# Surface amplitude of a photocarrier wave: the sign of the diffusion flux

## Problem

A semiconductor fills the half-space $z>0$, so $z$ points from the surface into the material. A laterally uniform beam supplies an absorbed photon flux whose modulated part is $\mathrm{Re}(Pe^{i\omega t})$, with $P$ real and positive. The premises are:

- The absorption coefficient is $\alpha$, and each absorbed photon creates one electron–hole pair.
- There is no electric field, and the pairs diffuse with coefficient $D$.
- The pairs recombine in the bulk with lifetime $\tau$. At the surface they recombine at a rate per unit area equal to $S$ times the excess density there.
- The parameters $\alpha$, $D$, $\tau$ and $S$ do not depend on density, depth or time.

The problem is then linear, and the modulated part of the excess density, $\mathrm{Re}[n(z)e^{i\omega t}]$, can be treated separately from the mean. Setting $\omega=0$ describes steady illumination with flux $P$.

Find $n(0)$ and evaluate it for a model of bare GaAs with high surface recombination.

## Wrong attempt

**This attempt contains a faulty line, and its answer (5) is wrong.**

The generation rate has amplitude $\alpha Pe^{-\alpha z}$, so the continuity equation reads

$$i\omega n=Dn''-\frac{n}{\tau}+\alpha Pe^{-\alpha z}.\tag{1}$$

Define the complex wave number

$$\sigma=\sqrt{\frac{1+i\omega\tau}{D\tau}},\qquad \mathrm{Re}\,\sigma>0.\tag{2}$$

Equation (1) becomes $D(\sigma^2n-n'')=\alpha Pe^{-\alpha z}$. For $\sigma\neq\alpha$, the solution that vanishes at large depth is

$$n(z)=Ae^{-\sigma z}+Ce^{-\alpha z},\qquad C=\frac{\alpha P}{D(\sigma^2-\alpha^2)}.\tag{3}$$

The attempt now equates the diffusion flux $-Dn'$ to the surface recombination rate:

$$-Dn'(0)=Sn(0).\qquad\text{(wrong)}\tag{4}$$

Inserting (3) gives $D(\sigma A+\alpha C)=S(A+C)$, so $A=-C(D\alpha-S)/(D\sigma-S)$. With the subscript w marking the wrong solution, the sum $A+C$ is

$$n_{\mathrm w}(0)=\frac{\alpha P}{(\alpha+\sigma)(D\sigma-S)}.\qquad\text{(wrong)}\tag{5}$$

## The symptom

Introduce the diffusion length $L=\sqrt{D\tau}$, the diffusion velocity $v=D/L$ and the pure numbers

$$b=\alpha L,\qquad s=\frac{S}{v},\qquad q=\sigma L=\sqrt{1+i\omega\tau}.$$

Under steady illumination $q=1$, and (5) becomes

$$n_{\mathrm w}(0)=\frac{P}{v}\,\frac{b}{(b+1)(1-s)}.\tag{6}$$

**The surface density has an impossible dependence on $S$.** For $s<1$ it rises as surface recombination gets stronger. At $s=1$ it diverges, although the supply of photons is finite. For $s>1$ it is negative, although the light adds carriers and both kinds of recombination drive the excess towards zero.

**The pairs do not balance.** Let $N=\int_0^\infty n\,dz$ be the excess per unit area. Each pair created is stored, lost in the bulk or lost at the surface, so the premises require

$$P=\left(i\omega+\frac1\tau\right)N+Sn(0).\tag{7}$$

Integrating (1) over depth gives

$$P=\left(i\omega+\frac1\tau\right)N+Dn'(0).\tag{8}$$

With condition (4), the last term of (8) is $-Sn_{\mathrm w}(0)$. The right side of (7), evaluated with the wrong solution, therefore equals $P+2Sn_{\mathrm w}(0)$ instead of $P$.

## The faulty line

The fault is in (4); equations (1) to (3) stand. Fick's law gives $j=-Dn'$ as the flux in the $+z$ direction, which points **into** the material. Pairs that recombine at the surface arrive there by moving in the $-z$ direction, so the recombination rate is $-j(0)$.

Equation (4) instead makes the surface inject pairs at a rate proportional to their density. With the light off, the function

$$\exp\left[-\frac{Sz}{D}+\left(\frac{S^2}{D}-\frac1\tau\right)t\right]$$

satisfies both the time-dependent diffusion equation and (4). It grows in time when $s>1$. The pole of (6) thus marks the point at which the false surface source overtakes bulk recombination.

## Mended derivation

The boundary condition is

$$Dn'(0)=Sn(0),\tag{9}$$

which makes (8) identical to (7). For $S>0$, a positive steady density now rises from the surface inwards, so diffusion carries pairs towards the surface.

Inserting (3) into (9) gives $-D(\sigma A+\alpha C)=S(A+C)$, and hence

$$A=-C\,\frac{D\alpha+S}{D\sigma+S},\qquad n(0)=A+C=C\,\frac{D(\sigma-\alpha)}{D\sigma+S}.$$

The factor $\sigma-\alpha$ cancels against $\sigma^2-\alpha^2$ in $C$, leaving

$$\boxed{n(0)=\frac{\alpha P}{(\alpha+\sigma)(D\sigma+S)}=\frac{P}{v}\,\frac{b}{(b+q)(q+s)}}\tag{10}$$

The result extends to $\sigma=\alpha$ by continuity. Since $\mathrm{Re}\,\sigma>0$, its denominator cannot vanish for $S\ge0$. At $\omega=0$ it is positive and falls steadily to zero as $S$ increases.

The integral of (3) is $N=A/\sigma+C/\alpha$. With $i\omega+1/\tau=D\sigma^2$, this gives

$$\left(i\omega+\frac1\tau\right)N=P\,\frac{\sigma(D\alpha+D\sigma+S)}{(\alpha+\sigma)(D\sigma+S)}.\tag{11}$$

Adding $Sn(0)$ from (10) returns $P$, as (7) requires. The wrong solution obeys (11) with $S$ replaced by $-S$.

## Size of the error

Dividing (5) by (10) gives

$$\rho=\frac{n_{\mathrm w}(0)}{n(0)}=\frac{D\sigma+S}{D\sigma-S}=\frac{q+s}{q-s},\tag{12}$$

which is independent of $\alpha$ and $P$. Because $|q+s|^2-|q-s|^2=4s\,\mathrm{Re}\,q$, the wrong magnitude is too large for every $S>0$. At $S=0$ the ratio is 1, so that limit cannot reveal the slip. For $s\gg|q|$,

$$\rho=-1-\frac{2q}{s}+O\!\left(\frac{q^2}{s^2}\right).$$

At high surface recombination the magnitude therefore approaches the correct one, while the phase error approaches half a period.

### Model of bare GaAs

The band gap of GaAs is 1.42 eV at 300 K (compiled value, Wing 2021). Take a pump of wavelength 532 nm, whose photon energy of 2.33 eV lies above the gap. Its absorbed intensity has amplitude 1 W/cm² at a modulation frequency of 100 MHz. Dividing by the photon energy gives $P$ = 2.68 × 10¹⁸ cm⁻² s⁻¹.

The following parameters are assumed, so the results belong to the model and are not properties of GaAs:

- $\alpha$ = 5 × 10⁴ cm⁻¹
- $D$ = 10 cm²/s
- $\tau$ = 1 ns
- $S$ = 10⁶ cm/s

They give $L$ = 1 µm, $v$ = 1.00 × 10⁵ cm/s, $b$ = 5, $s$ = 10 and $\omega\tau$ = 0.628. The real and imaginary parts of $q$ are 1.04 and 0.301.

Define the phase lag $\varphi$ by $n(0)=|n(0)|e^{-i\varphi}$, with $0\le\varphi<2\pi$. The steady rows below use the same $P$ at $\omega=0$.

| Quantity | Correct | Wrong |
|---|---|---|
| Modulated: magnitude of $n(0)$ (cm⁻³) | 2.00 × 10¹² | 2.47 × 10¹² |
| Modulated: lag $\varphi$ (degrees) | 4.4 | 180.9 |
| Steady: $n(0)$ (cm⁻³) | 2.03 × 10¹² | −2.48 × 10¹² |
| Steady: bulk loss $N/(\tau P)$ | 0.242 | 0.074 |
| Steady: surface loss $Sn(0)/P$ | 0.758 | -0.926 |
| Steady: sum of the two losses | 1.000 | -0.852 |

The next table follows from (12) at the same modulation frequency, with three further assumed values of $S$. The extra lag is $\arg(q-s)-\arg(q+s)$.

| $S$ (cm/s) | $s$ | $\lvert\rho\rvert$ | Extra lag (degrees) |
|---|---|---|---|
| 10⁴ | 0.100 | 1.19 | 2.9 |
| 10⁵ | 1 | 6.80 | 73.3 |
| 10⁶ | 10 | 1.23 | 176.5 |
| 10⁷ | 100 | 1.02 | 179.7 |

For the model with $S$ = 10⁶ cm/s, the correct surface amplitude is **2.00 × 10¹² cm⁻³, lagging the light by 4.4°**. The wrong sign of the flux overstates the magnitude by 23% and adds 176.5° to the lag. Under steady illumination it multiplies the surface density by −1.22.

The magnitude $|n(0)|$ of the modulated surface density is plotted against $S$ for both solutions at 100 MHz, with $P$, $\alpha$, $D$ and $\tau$ held at the model values. The correct magnitude falls steadily as $S$ increases, whereas the wrong one first rises to a peak at $s=\mathrm{Re}\,q$, or $S$ = 1.04 × 10⁵ cm/s, which is finite because $q$ is complex under modulation. The curves approach each other at both small and large $S$, so the magnitude alone hardly reveals the wrong sign there.

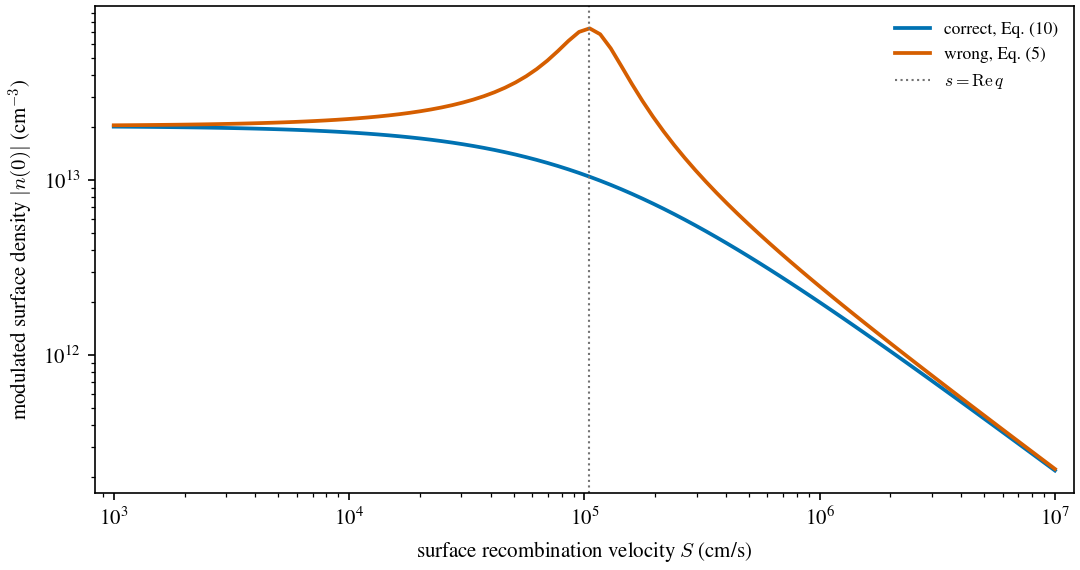

